\section*{Parity switching of magic film heights: limits and scaling}

\textbf{Student.} You claim that a film of $N$ atomic layers can prefer even $N$ in one thickness range and odd $N$ in the next. The electrons know nothing about even and odd. Where does parity come from?

\textbf{Lecturer.} From sampling a wave once per layer. Take free electrons of mass $m_e$ at zero temperature between hard walls a distance $L=Nd+b$ apart. Here $d$ is the layer spacing and $b$ the total outward offset of the walls. The substrate fixes the chemical potential $\mu=\hbar^2k_F^2/2m_e$. The quantities $\hbar^2/m_e$, $k_F$ and $L$ form one dimensionless group, so the grand potential per area is
\begin{equation}
\Omega=\frac{\mu}{L^2}\,F(k_FL).
\end{equation}

\textbf{Student.} Dimensional analysis doesn't give you an oscillation.

\textbf{Lecturer.} The subbands do. With two spins and $\nu=k_FL/\pi$,
\begin{equation}
\Omega=-\frac{\mu k_F^2}{4\pi}\sum_{1\le n\le\nu}\left(1-\frac{n^2}{\nu^2}\right)^2 .
\end{equation}
Poisson summation splits this into a constant, a term linear in $L$, and harmonics $s=1,2,\dots$ containing, with $u=2sk_FL$,
\begin{equation}
\int_0^1(1-t^2)^2\cos(ut)\,dt=\frac{8\left[(3-u^2)\sin u-3u\cos u\right]}{u^5}.
\end{equation}
For $u\gg1$ the oscillating part becomes
\begin{equation}
\Omega_{\rm osc}=\frac{\mu}{2\pi^2L^2}\sum_{s\ge1}\frac{1}{s^3}\left[\sin u+\frac{3}{u}\cos u+\dots\right].
\label{osc}
\end{equation}

\textbf{Student.} A low energy at $N$ doesn't make $N$ stable. The film could split into two heights.

\textbf{Lecturer.} Splitting into equal areas of $N+1$ and $N-1$ conserves atoms and costs $D(N)/2$ per area, where
\begin{equation}
D(N)=\Omega(N+1)+\Omega(N-1)-2\Omega(N).
\end{equation}
Call $N$ favoured if $D(N)>0$. I assume that strain and interface energies are constant or linear in $N$, so they cancel. Now write
\begin{equation}
\theta=2k_Fd=(2m+1)\pi+\delta,\qquad \psi=\delta N+2k_Fb,
\end{equation}
with $2m+1$ the odd integer nearest to $\theta/\pi$, so $|\delta|\le\pi$. Since $\sin(2k_FL)=(-1)^N\sin\psi$, the fundamental $s=1$ gives, for large $M=L/d=N+b/d$,
\begin{equation}
D\simeq-(-1)^N\,\frac{4A}{M^2}\cos^2\!\frac{\delta}{2}\,\sin\psi,
\qquad A=\frac{\mu}{2\pi^2d^2}.
\label{D}
\end{equation}
Odd $N$ is favoured while $\sin\psi>0$, even $N$ while $\sin\psi<0$. The zeros of $\sin\psi$ are spaced by
\begin{equation}
N_p=\frac{\pi}{|\delta|}.
\label{Np}
\end{equation}
A run between two switches therefore holds $N_p$ layers, rounded up or down to an integer.

\textbf{Student.} You dropped the higher harmonics. They might move the switches.

\textbf{Lecturer.} In $D$, the amplitude of $s=2$ relative to $s=1$ is $\frac12\sin^2(\delta/2)$, which tends to $\delta^2/8$ for small $\delta$. The odd harmonics remain, but they all vanish at $\psi=k\pi$, with $k$ an integer. For $\delta\to0$ at fixed $\psi$ and large $M$ they sum, for $0<\psi<\pi$, to
\begin{equation}
D\to-(-1)^N\,\frac{\pi A}{2M^2}\,\psi(\pi-\psi),
\label{parabola}
\end{equation}
which keeps one sign of the envelope between the switches.

\textbf{Student.} And if $\delta$ isn't small?

\textbf{Lecturer.} The weight of the fundamental has two limits:
\begin{equation}
4\cos^2\!\frac{\delta}{2}=
\begin{cases}
4-\delta^2+\dots, & |\delta|\ll1,\\[2pt]
\eta^2-\eta^4/12+\dots, & \eta=\pi-|\delta|\ll1.
\end{cases}
\end{equation}
By (\ref{D}), neighbouring heights differ in stability unless a zero of $\sin\psi$ lies between them. In a long film that happens in a fraction $|\delta|/\pi$ of the gaps. Alternation thus prevails for $|\delta|<\pi/2$. The crossover is at $|\delta|=\pi/2$, where $N_p=2$.

\textbf{Student.} Thin films worry me more. You expanded in $1/M$.

\textbf{Lecturer.} Then keep the next order for $s=1$. Both the cosine in (\ref{osc}) and the change of $1/L^2$ from layer to layer contribute, and $\sin\psi$ is replaced by
\begin{equation}
\sin\psi+\frac{c}{M}\cos\psi,\qquad c=\frac{3}{\theta}-2\tan\frac{\delta}{2}.
\end{equation}
The switches obey $\psi+c/M=k\pi$ to this order. Subtracting the conditions for consecutive switches at $M$ and $M'$ gives
\begin{equation}
M'-M=\frac{\pi}{|\delta-c/(MM')|}\simeq\frac{\pi}{|\delta|}\left(1+\frac{c}{\delta MM'}\right).
\label{corr}
\end{equation}
The correction is small for $MM'\gg|c/\delta|$, which sets a crossover thickness $M_c=\sqrt{|c/\delta|}$. As $\delta\to0$, $M_c\to\sqrt{3/(\theta|\delta|)}$, which grows more slowly than $N_p$.

\textbf{Student.} The offset $b$ is a fudge. Change it and your prediction moves.

\textbf{Lecturer.} The positions move, but the leading spacing doesn't. Relative to $b=0$, all switches shift by $2k_Fb/|\delta|$ layers in magnitude. For $b\ll\pi/2k_F$ this is a small part of a run. At $b=\pi/2k_F$ it is one full run, and the favoured parity is reversed at every height. For larger $b$ the leading switch positions depend on $2k_Fb$ modulo $\pi$.

\textbf{Student.} Now the Pb--Bi alloy. How does composition enter?

\textbf{Lecturer.} Through a model film with Bi fraction $x$. I assume $z_0=4$ free electrons per site at $x=0$, one more per Bi atom, and unchanged $d$ and site density. Then $k_F\propto(z_0+x)^{1/3}$ and
\begin{equation}
\theta(x)=\theta_0\left(1+\frac{x}{z_0}\right)^{1/3}
=\theta_0\left(1+\frac{x}{3z_0}-\frac{x^2}{9z_0^2}+\dots\right).
\end{equation}
With $\delta_0=\delta(0)$, small $x$ gives
\begin{equation}
N_p(x)\simeq N_p(0)\left(1-\frac{\theta_0x}{3z_0\delta_0}\right),
\qquad x\ll\frac{3z_0|\delta_0|}{\theta_0}.
\end{equation}
For $\delta_0<0$ alloying lengthens the runs. They diverge at
\begin{equation}
x^*=z_0\left\{\left[\frac{(2m+1)\pi}{\theta_0}\right]^3-1\right\},
\qquad
N_p\simeq\frac{3(z_0+x^*)}{(2m+1)\,|x-x^*|}
\label{xstar}
\end{equation}
near $x^*$, because $d\theta/dx=\theta/[3(z_0+x)]$.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Assume $k_F=1.6$ \AA$^{-1}$ at $x=0$, $d=2.85$ \AA{} and $b=1.5$ \AA. All results are the model's. Here $\theta_0=9.12$, so $m=1$ and $\delta_0=-0.305$. Equation (\ref{Np}) gives

\begin{center}
\begin{tabular}{ccc}
$x$ & $\delta$ & $N_p$ (layers)\\
\hline
0 & $-0.305$ & $10.3$\\
$0.2$ & $-0.155$ & $20.2$\\
$0.4$ & $-0.0104$ & $303$
\end{tabular}
\end{center}

The divergence lies at $x^*=0.415$. A film of at most $40$ layers has no more than one switch when $N_p$ exceeds its thickness. By (\ref{xstar}) that means $|x-x^*|<0.110$, to leading order.

The plot below shows $M^2D/A$ from (\ref{D}) on the odd-$N$ branch for the three compositions in the table, with $d=2.85$ \AA, $b=1.5$ \AA{} and $k_F=1.6$ \AA$^{-1}$ at $x=0$ held fixed. Odd heights are favoured where a curve is positive and even heights where it is negative, since the even branch has the opposite sign. Over the heights shown, the curve changes sign three times at $x=0$, twice at $x=0.2$ and not at all at $x=0.4$.

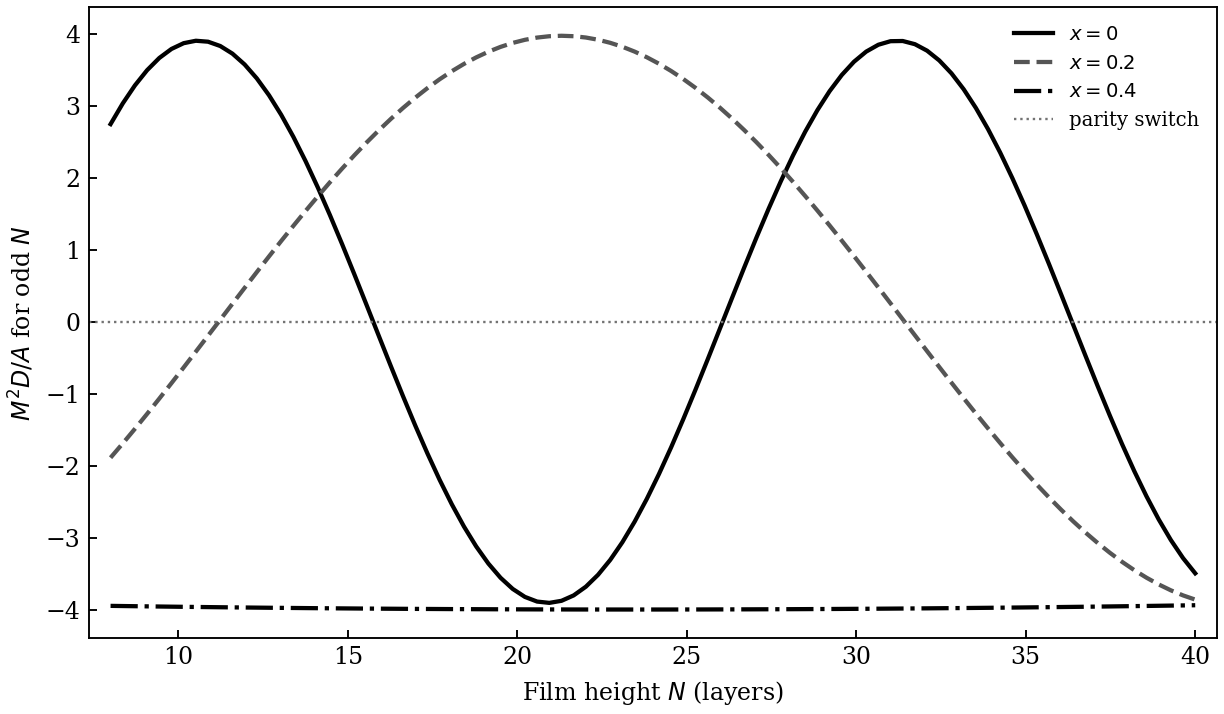

\textbf{Student.} So at $x=0.2$ I should see more than one. Where?

\textbf{Lecturer.} The zeros of $\sin\psi$ are at $N=11.2$ and $N=31.4$. Solving for the zeros of the envelope of $D$ with the full $s=1$ term gives $11.4$ and $31.5$, a spacing of $20.1$ layers, as (\ref{corr}) predicts to within one part in a thousand. The crossover thickness is $M_c=1.76$ layers.

\textbf{Student.} That still uses your harmonics. What does the subband sum itself say?

\textbf{Lecturer.} Between these switches it makes $N=21$ favoured and $N=22$ unfavoured. Beyond the second, $N=41$ is unfavoured and $N=42$ favoured. The parity has switched from odd to even. At $N=21$ the sum gives $D=52.3$ meV/nm$^2$, and (\ref{parabola}) agrees within one percent.